# Alkaline solubility of removed silica

A recirculated slurry collects the silicon that polishing removes from the wafer. The **dissolved capacity** $S$ of the slurry is defined as the total concentration of dissolved silicon, in moles per volume of liquid, when the liquid is in equilibrium with solid silica. We derive $S$ as a function of pH, find how much base is needed to fill this capacity, and convert the result into a number of wafers. Each question marked **Predict** is answered by the step that follows it.

## 1. Premises and conventions

**P1. Ideal dilute liquid.** The temperature $T$ and the pressure are fixed. Water has unit activity and chemical potential $\mu_w$. A solute $i$ of concentration $c_i$ has the chemical potential

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ},$$

where $R$ is the gas constant, $c^\circ=1$ mol/L, and the standard value $\mu_i^\circ$ is independent of composition.

**P2. One solid.** Solid silica is a single pure phase, $\mathrm{SiO_2}$. Its chemical potential $\mu_s$ is independent of the liquid's composition and of particle size, and its surface carries no charge in the model.

**P3. Three dissolved forms.** Dissolved silicon consists of the monomers $\mathrm{Si(OH)_4}$, $\mathrm{SiO(OH)_3^-}$ and $\mathrm{SiO_2(OH)_2^{2-}}$. We label them $j=0,1,2$ by the number of protons lost, so that form $j$ has charge number $-j$ and concentration $c_j$. Polysilicates and complexes with metal ions are omitted.

**P4. Equilibrium.** Proton transfers in the liquid are at equilibrium. The liquid is called *saturated* when it is also in equilibrium with the solid.

**P5. One strong base.** The alkali is a fully dissociated hydroxide MOH, whose cation $\mathrm{M^+}$ has concentration $B$ and takes part in no reaction. The other ions are $\mathrm{H^+}$, $\mathrm{OH^-}$ and the two silicate ions. The liquid is electrically neutral.

We write

$$h=\frac{[\mathrm{H^+}]}{c^\circ},\qquad \mathrm{pH}=-\log_{10}h,\qquad \mathrm{p}K=-\log_{10}K,$$

with every equilibrium constant $K$ dimensionless.

Let a reaction have stoichiometric coefficients $\nu_i$, positive for products and negative for reactants. When it advances by an amount $d\xi$ at fixed temperature and pressure, the Gibbs energy changes by $dG=\sum_i\nu_i\mu_i\,d\xi$. At equilibrium $G$ is a minimum, so a reaction that can advance in either direction satisfies

$$\sum_i\nu_i\mu_i=0. \tag{1}$$

## 2. The neutral molecule

The solid exchanges silicon with the liquid through the reaction

$$\mathrm{SiO_2(s)+2\,H_2O\rightleftharpoons Si(OH)_4}.$$

> **Predict.** Base is added to a saturated liquid, and enough solid is present to restore saturation. Does the concentration of neutral $\mathrm{Si(OH)_4}$ end up higher, lower or unchanged?

For this reaction, equation (1) reads $\mu_0=\mu_s+2\mu_w$. Inserting the chemical potential of P1 gives

$$\mu_0^\circ+RT\ln\frac{c_0}{c^\circ}=\mu_s+2\mu_w,$$

and solving for $c_0$ gives

$$c_0=c^\circ\exp\left(-\frac{\mu_0^\circ-\mu_s-2\mu_w}{RT}\right)\equiv S_0. \tag{2}$$

By P1 and P2, none of the quantities in the exponent depends on pH. The concentration is therefore **unchanged**: each neutral molecule that the base converts into an ion is replaced from the solid. The constant $S_0$ is the *neutral solubility*. Any dependence of the capacity on pH has to come from the two ions.

## 3. Removing the protons

The first ionisation is

$$\mathrm{Si(OH)_4\rightleftharpoons SiO(OH)_3^-+H^+}.$$

Equation (1) requires $\mu_1+\mu_{\mathrm H}=\mu_0$. We insert P1 for all three solutes and collect the logarithms on one side:

$$RT\ln\frac{c_1h}{c_0}=-(\mu_1^\circ+\mu_{\mathrm H}^\circ-\mu_0^\circ)\equiv RT\ln K_1.$$

The standard values are constants, so $K_1$ is a constant, and

$$\frac{c_1}{c_0}=\frac{K_1}{h}=10^{\,\mathrm{pH}-\mathrm pK_1}. \tag{3}$$

The last form uses $K_1=10^{-\mathrm pK_1}$ and $1/h=10^{\,\mathrm{pH}}$. A rise of one pH unit multiplies this ratio by 10.

> **Predict.** By what factor does a rise of one pH unit multiply $c_2/c_0$? Which equilibrium constants appear in that ratio?

The second ionisation is

$$\mathrm{SiO(OH)_3^-\rightleftharpoons SiO_2(OH)_2^{2-}+H^+}.$$

Now equation (1) requires $\mu_2+\mu_{\mathrm H}=\mu_1$, and the same collection of logarithms gives

$$RT\ln\frac{c_2h}{c_1}=-(\mu_2^\circ+\mu_{\mathrm H}^\circ-\mu_1^\circ)\equiv RT\ln K_2.$$

Thus $c_2/c_1=K_2/h$. The constant $K_2$ is a stepwise constant: it links the doubly charged ion to the singly charged one. To reach the neutral molecule we multiply the two steps:

$$\frac{c_2}{c_0}=\frac{c_2}{c_1}\,\frac{c_1}{c_0}=\frac{K_1K_2}{h^2}=10^{\,2\mathrm{pH}-\mathrm pK_1-\mathrm pK_2}. \tag{4}$$

The factor is **100** per pH unit, and both constants appear, because two protons have been released. The solid entered neither (3) nor (4), so these ratios hold whether or not the liquid is saturated.

> **Predict.** The first step can also be written with hydroxide, as $\mathrm{Si(OH)_4+OH^-\rightleftharpoons SiO(OH)_3^-+H_2O}$. Does this reaction impose a further condition?

Applying equation (1) to $\mathrm{H_2O\rightleftharpoons H^++OH^-}$ defines the ion product of water, $K_w$, through

$$\frac{[\mathrm{OH^-}]}{c^\circ}=\frac{K_w}{h}. \tag{5}$$

The hydroxide reaction is the first ionisation minus the ionisation of water, so its constant is $K_1/K_w$. It gives $c_1/c_0=(K_1/K_w)(K_w/h)=K_1/h$, which is equation (3) again. It imposes **no further condition**.

## 4. Adding up the silicon

> **Predict.** In the total concentration of dissolved silicon, should $c_2$ carry the weight 1 or the weight 2?

The total counts silicon atoms, and each monomer contains one, whatever its charge. The weight is **1**, and by P3 the dissolved concentration is

$$C=c_0+c_1+c_2.$$

We abbreviate the ratios (3) and (4) as

$$x_1=10^{\,\mathrm{pH}-\mathrm pK_1},\qquad x_2=10^{\,2\mathrm{pH}-\mathrm pK_1-\mathrm pK_2},$$

and define $D=1+x_1+x_2$. Then, saturated or not,

$$C=c_0D. \tag{6}$$

At saturation $c_0=S_0$ by equation (2), and $C=S$ by definition. Hence

$$\boxed{S=S_0\left[1+10^{\,\mathrm{pH}-\mathrm pK_1}+10^{\,2\mathrm{pH}-\mathrm pK_1-\mathrm pK_2}\right]} \tag{7}$$

The three terms are the neutral molecule, the singly charged ion and the doubly charged ion. Equation (7) holds under P1 to P4: an ideal dilute liquid, one solid phase, monomers without polysilicates, and equilibrium. The pH in it is that of the saturated liquid.

## 5. How steeply the capacity rises

By equations (3), (4) and (6), the fractions of the dissolved silicon in the three forms are

$$f_0=\frac1D,\qquad f_1=\frac{x_1}{D},\qquad f_2=\frac{x_2}{D}.$$

We have $c_1=c_0$ at $\mathrm{pH}=\mathrm pK_1$, and $c_2=c_1$ at $\mathrm{pH}=\mathrm pK_2$. Take $\mathrm pK_1<\mathrm pK_2$. The most abundant form is then the neutral molecule below $\mathrm pK_1$, the singly charged ion between the two values, and the doubly charged ion above $\mathrm pK_2$. The mean number of negative charges per dissolved silicon atom is

$$z=f_1+2f_2=\frac{x_1+2x_2}{D}, \tag{8}$$

which lies between 0 and 2.

> **Predict.** Taken separately, the three terms of (7) give straight lines of slopes 0, 1 and 2 when their logarithms are plotted against pH. What is the slope of $\log_{10}S$?

The definitions of $x_1$ and $x_2$ give

$$\frac{dx_1}{d\,\mathrm{pH}}=x_1\ln10,\qquad \frac{dx_2}{d\,\mathrm{pH}}=2x_2\ln10.$$

Since $S=S_0D$ with $S_0$ constant,

$$\frac{d\log_{10}S}{d\,\mathrm{pH}}=\frac{1}{D\ln10}\,\frac{dD}{d\,\mathrm{pH}}=\frac{x_1+2x_2}{D}=z. \tag{9}$$

The slope is the **mean charge** $z$. It is positive, so the capacity rises with pH. Differentiating (8) by the quotient rule gives

$$\frac{dz}{d\,\mathrm{pH}}=\ln10\;\frac{(x_1+4x_2)D-(x_1+2x_2)^2}{D^2}.$$

When the numerator is expanded, the terms in $x_1^2$ and $x_2^2$ cancel, leaving

$$\frac{dz}{d\,\mathrm{pH}}=\ln10\;\frac{x_1+4x_2+x_1x_2}{D^2}>0. \tag{10}$$

The curve of $\log_{10}S$ therefore steepens as the pH rises.

## 6. Why the solubility is a capacity

Consider a liquid with any dissolved concentration $C$, at a pH that is held fixed.

> **Predict.** The solid exchanges silicon with the neutral molecule. Can the direction of that exchange be decided from the total $C$, without finding the separate concentrations?

The Gibbs energy change per mole of silica dissolved is $\Delta G=\mu_0-\mu_s-2\mu_w$. Equation (2) states that $\mu_s+2\mu_w=\mu_0^\circ+RT\ln(S_0/c^\circ)$. Subtracting this from $\mu_0$ and using $c_0=C/D$ gives

$$\Delta G=RT\ln\frac{c_0}{S_0}=RT\ln\frac{C}{S_0D}=RT\ln\frac{C}{S}. \tag{11}$$

The **ratio $C/S$ decides**. For $C<S$, dissolving silica lowers the Gibbs energy. For $C>S$, depositing silica lowers it. At equilibrium, a liquid of volume $V$ that starts at $C<S$ can therefore take up a further amount $V(S-C)$ of silicon, and anything supplied beyond that is present as solid.

A slurry that has already equilibrated with an abrasive made of the silica of P2 has $C=S$. Its spare capacity is zero, and at equilibrium and unchanged pH all the silicon that it receives adds to the solid.

## 7. The base needed to hold the pH

Equation (7) takes the pH as known. Premise P5 connects the pH with the amount of base.

> **Predict.** A silicon-free liquid is brought to a chosen pH and then dissolves silica. How much base must be added, per mole of silicon, to keep the pH at that value?

Electrical neutrality requires

$$B+[\mathrm{H^+}]=[\mathrm{OH^-}]+c_1+2c_2.$$

Here $c_2$ carries the weight 2, because this sum counts charge. Define the excess of hydroxide over hydrogen ions, using equation (5):

$$w=[\mathrm{OH^-}]-[\mathrm{H^+}]=c^\circ\left(\frac{K_w}{h}-h\right).$$

By equation (8), $c_1+2c_2=zC$, so neutrality becomes

$$B=w+zC. \tag{12}$$

At fixed pH both $w$ and $z$ are fixed. Each mole of silicon dissolved therefore requires **$z$ moles of base**, the same number as the slope in (9). The silicon-free liquid needs $B_0=w$, and the saturated liquid at the same pH needs

$$B_{\mathrm{sat}}=w+zS=w+S_0(x_1+2x_2). \tag{13}$$

## 8. The capacity when no base is added

Now let the liquid start silicon-free and alkaline, and keep $B=B_0>0$ while silica dissolves.

> **Predict.** Does this liquid reach the capacity that equation (7) gives for its starting pH?

Differentiate equation (12) at constant $B$, remembering that $w$ and $z$ are functions of pH:

$$0=\left(\frac{dw}{d\,\mathrm{pH}}+C\,\frac{dz}{d\,\mathrm{pH}}\right)d\,\mathrm{pH}+z\,dC.$$

The derivative $dw/d\,\mathrm{pH}=c^\circ(K_w/h+h)\ln10$ is positive, and so is $dz/d\,\mathrm{pH}$ by (10). Hence

$$\frac{d\,\mathrm{pH}}{dC}=-\frac{z}{dw/d\,\mathrm{pH}+C\,dz/d\,\mathrm{pH}}<0. \tag{14}$$

As $C$ rises, the pH falls, and by (9) the capacity falls with it. The ratio $C/S$ thus increases steadily from zero and passes through 1 once. The liquid saturates **below** the capacity for its starting pH.

To locate this point, put $c_0=S_0$ in the neutrality condition. With $b=B_0/c^\circ$ and $s_0=S_0/c^\circ$, equations (3) to (5) give

$$b+h=\frac{K_w}{h}+\frac{s_0K_1}{h}+\frac{2s_0K_1K_2}{h^2}.$$

Multiplying by $h^2$ and collecting terms yields

$$h^3+bh^2-(K_w+s_0K_1)\,h-2s_0K_1K_2=0. \tag{15}$$

The coefficients change sign once, so by Descartes' rule of signs there is one positive root, $h_f$. It fixes the final pH, and equation (7) at that pH gives the final capacity $S_f$.

A bound follows without solving the cubic. At saturation,

$$S_f-S_0=c_1+c_2<c_1+2c_2=B_0-w.$$

If the final liquid is still alkaline, meaning $w>0$, then

$$S_f<S_0+B_0. \tag{16}$$

The capacity gained over the neutral solubility is then less than the concentration of base supplied.

## 9. From removed silicon to dissolved load

Two more premises describe the polishing loop.

**P6. Source.** Every silicon atom removed from the wafer enters the liquid as a monomer. An oxide film does so by the reaction of Section 2. Elemental silicon does so by the overall reaction

$$\mathrm{Si+4\,H_2O\rightarrow Si(OH)_4+2\,H_2},$$

which is taken to go to completion, with the hydrogen leaving the liquid.

**P7. Loop.** The liquid is well mixed, has constant volume $V$ and starts free of silicon. Its abrasive is inert. Base is added without changing the volume.

> **Predict.** Does a mole of silicon removed from a silicon wafer use more of the capacity than a mole of silica removed from an oxide film?

Each reaction delivers one neutral monomer per silicon atom, and neither produces an ion. The monomer then ionises according to (3) and (4), whatever its origin. The two sources use the **same** capacity and the same amount of base per mole.

Removing a thickness $\delta$ from a wafer of diameter $d$, with $n$ silicon atoms per unit volume, delivers the amount

$$n_w=\frac{\pi d^2\delta\,n}{4N_A}, \tag{17}$$

where $N_A$ is the Avogadro constant. Treat the number $N$ of wafers polished as continuous. In a closed loop $C=Nn_w/V$ up to saturation, which at fixed pH is reached at

$$N_{\mathrm{sat}}=\frac{VS}{n_w}. \tag{18}$$

Without added base, $S_f$ takes the place of $S$.

> **Predict.** A volume $v$ of liquid per wafer is continuously drained and replaced by silicon-free liquid, and the pH is held. How large must $v$ be to keep the loop from saturating?

Per wafer, the loop gains $n_w$ and loses $vC$, so

$$V\frac{dC}{dN}=n_w-vC.$$

The solution that starts from $C=0$ is

$$C=\frac{n_w}{v}\left(1-e^{-vN/V}\right).$$

It rises towards $n_w/v$ from below. The loop stays undersaturated for every $N$ if this limit does not exceed $S$, and it saturates otherwise. The condition is

$$v\ge v_{\min}=\frac{n_w}{S}. \tag{19}$$

## 10. Numerical illustration: a recirculated silicon polishing slurry at pH 11

A loop holds 0.1 m³ of liquid at pH 11. It polishes silicon wafers of diameter 300 mm and removes 1000 nm from each.

We assume the following round model parameters at the working temperature: $S_0$ = 2 mol/m³, $\mathrm pK_1$ = 10, $\mathrm pK_2$ = 13, $\mathrm pK_w$ = 14, and $n$ = 5 × 10²² atoms per cm³ in the wafer. All the results below belong to this model, under P1 to P7. A concentration of 1 mol/m³ equals 1 mmol/L.

> **Predict.** Which dissolved form is the most abundant? Will the base that set the starting pH be enough to fill the capacity?

**Capacity at the held pH.** The ratios are $x_1$ = 10 and $x_2$ = 0.100, so $D$ = 11.1. The saturated liquid has this composition:

| Form | Concentration (mol/m³) | Share of dissolved silicon (%) |
|---|---|---|
| $\mathrm{Si(OH)_4}$ | 2 | 9.01 |
| $\mathrm{SiO(OH)_3^-}$ | 20 | 90.1 |
| $\mathrm{SiO_2(OH)_2^{2-}}$ | 0.200 | 0.901 |

The singly charged ion is the most abundant, since the pH lies between $\mathrm pK_1$ and $\mathrm pK_2$. Equation (7) gives

**$S$ = 22.2 mol/m³.**

With a formula mass of 60.08 amu for $\mathrm{SiO_2}$, this corresponds to 1.33 kg of silica per m³ of liquid. The mean charge, and thus the slope in (9), is $z$ = 0.919. Holding the pH lower by 0.2 would reduce the capacity to 14.7 mol/m³, a loss of 33.8 %.

**Wafers and base.** By equation (17), each wafer delivers 0.00587 mol of silicon. By (18), the closed loop saturates after 378 wafers if the pH is held. The fresh liquid contains $B_0$ = 1.00 mol/m³ of base, whereas equation (13) requires $B_{\mathrm{sat}}$ = 21.4 mol/m³ at saturation. The starting base is not enough: a further 2.04 mol must be added to the loop along the way.

**No added base.** The positive root of (15) gives a final pH of 9.68, which is still alkaline. At this pH equation (7) gives $S_f$ = 2.95 mol/m³, below the bound of 3.00 mol/m³ from (16). The loop then saturates after 50.3 wafers. Holding the pH thus multiplies the dissolved capacity by 7.52.

Why is so much capacity lost when no base is added? The plot shows the capacity $S$ from (7) and the load $C=(B_0-w)/z$ that (12) assigns to each pH at fixed $B_0$ = 1.00 mol/m³. As silicon dissolves, the liquid moves leftwards along the load curve from its starting pH of 11, while the capacity falls steeply towards $S_0$; the liquid saturates where the curves cross, at pH 9.68, and the load curve beyond that point has $C>S$.

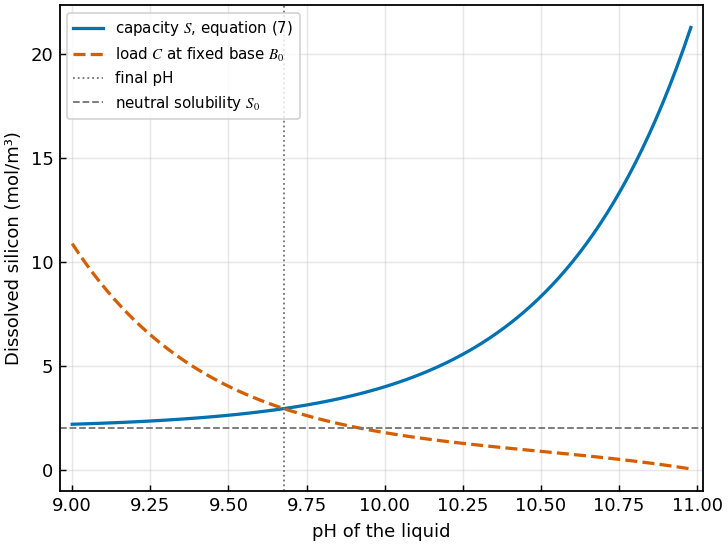

**Continuous operation.** With the pH held at 11, equation (19) shows that the model slurry stays undersaturated for any number of wafers if at least 264 cm³ of its liquid is replaced per wafer.